You can get the energy exponent of the relaxation time, $s$ in $\tau\propto E^{s}$, from a Hall field sweep plus the zero-field conductivity, provided the sweep reaches the strong-field plateau. Use panel (b): the plateau height gives you two candidates for $s$, and the bend picks one. I'll do sample A.

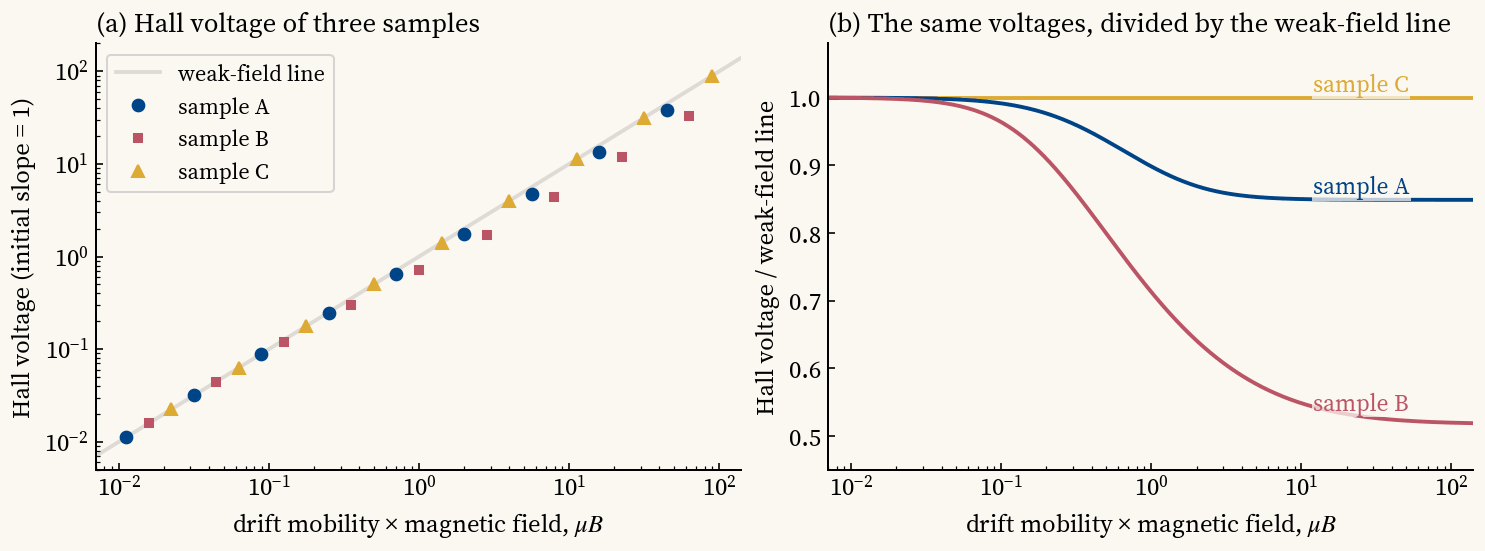

**1. Plateau → Hall factor.** These are classical model curves for one carrier type, Boltzmann statistics and an isotropic parabolic band. The Hall coefficient has magnitude $r/(ne)$, with $n$ the carrier density. In strong fields $r\to1$, so the plateau sits at $1/r_0$, where $r_0$ is the weak-field Hall factor. Blue levels off at 0.85, hence $r_0\approx1/0.85\approx1.18$.

**2. Hall factor → exponent.** For a single power law,

$$r_0=\frac{\Gamma(2s+\tfrac52)\,\Gamma(\tfrac52)}{\Gamma(s+\tfrac52)^2}.$$

This has a minimum of 1 at $s=0$, so 1.18 has two roots: $s\approx-0.5$ and $s\approx+0.66$. The plateau measures how widely $\tau$ is spread, but not whether the fast or the slow carriers live longer.

**3. Bend → sign.** Go to $\mu B=0.3$ on the blue curve. With the positive root, the full-field expression would still give about 0.98 there. Read the blue curve's height and compare: it has already dropped by about twice as much. That selects $s\approx-0.5$, the exponent for acoustic phonons acting through the deformation potential.

The two roots differ in their long-$\tau$ tails. For $s=-0.5$, $\tau$ diverges as $E\to0$, and the slow carriers there thin out only as a power of $E$. For $s=+0.66$, a long $\tau$ needs a high energy, which is exponentially rare. The heavier tail bends the curve earlier.

**For your own data:** you need $\mu$ to place the horizontal axis. Take $n$ from the strong-field Hall slope, where $r=1$, then use $\mu=\sigma/(ne)$ with the zero-field conductivity $\sigma$. Using the weak-field slope instead would put $r_0\mu$ on the axis and shift the very bend you're testing. If several scattering mechanisms compete, treat $s$ as an effective exponent, not as proof of one mechanism.